Suppose you must set the highest operating temperature of a p-channel transistor that may still be shifted by 20 mV when it is read 0.3 s after ten years of constant stress. The curves below come from a model with Gaussian-distributed capture and emission barriers, at an oxide field of 8.3 MV/cm. Each shift is what remains after those 0.3 s, with recovery at the stress temperature.

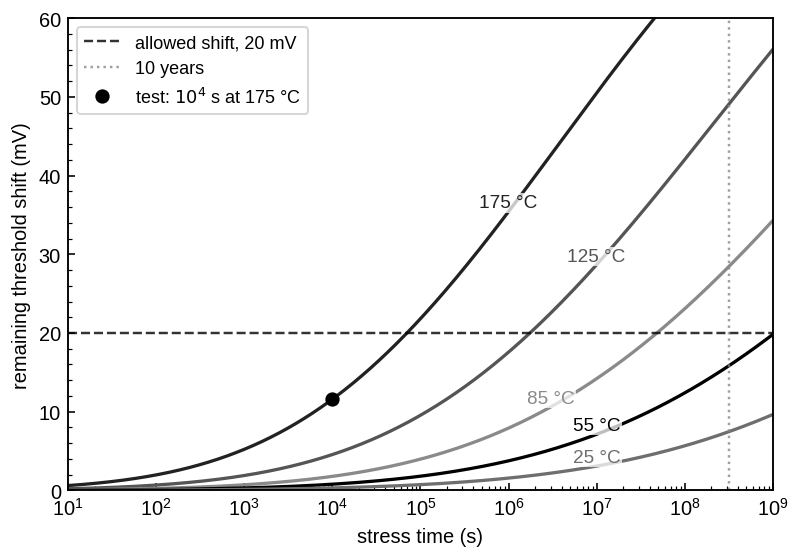

**1. Set the temperature on the dotted line.** Go up the ten-year line and read the heights $V_{55}$ and $V_{85}$ where it meets the 55 °C and 85 °C curves. They bracket the dashed limit, so interpolate:

$$T \approx 55 + 30\,\frac{20 - V_{55}}{V_{85} - V_{55}}\ \text{°C}$$

This gives about 65 °C. The spacing of the curves along the dotted line widens from 25 to 85 °C, so the shift is convex in temperature here and the linear estimate errs slightly on the safe side.

**2. Match the test to that choice.** From the black marker, move right at constant height to the dotted line. You arrive about midway between two curves, near 40 °C: the $10^4$ s test reproduces ten years at that temperature, not at 65 °C. For the 65 °C rating, follow the 175 °C curve up to the dashed line. The test must run about seven times longer.

**3. Transfer times along the curves, not with capture alone.** Stress for a time $t$ fills traps with capture barriers up to about $k_BT\ln(t/\tau_0)$, where $\tau_0 = 3$ ns. Holding this energy fixed from the 175 °C crossing at $7\times10^4$ s predicts $1.6\times10^8$ s at 85 °C. Now find where the 85 °C curve actually meets the dashed line: at roughly a third of that time. More charge escapes during 0.3 s at 175 °C, so the hot device must be filled to higher barriers to show the same 20 mV. Ignoring recovery would overrate the cooler device's life.

For this model device, then, choose 65 °C as the ceiling. If the 20 mV limit must also hold during stress, go lower: before recovery, the shift at 65 °C is about 26 mV.

Timing: the calculation behind this took 0.03 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
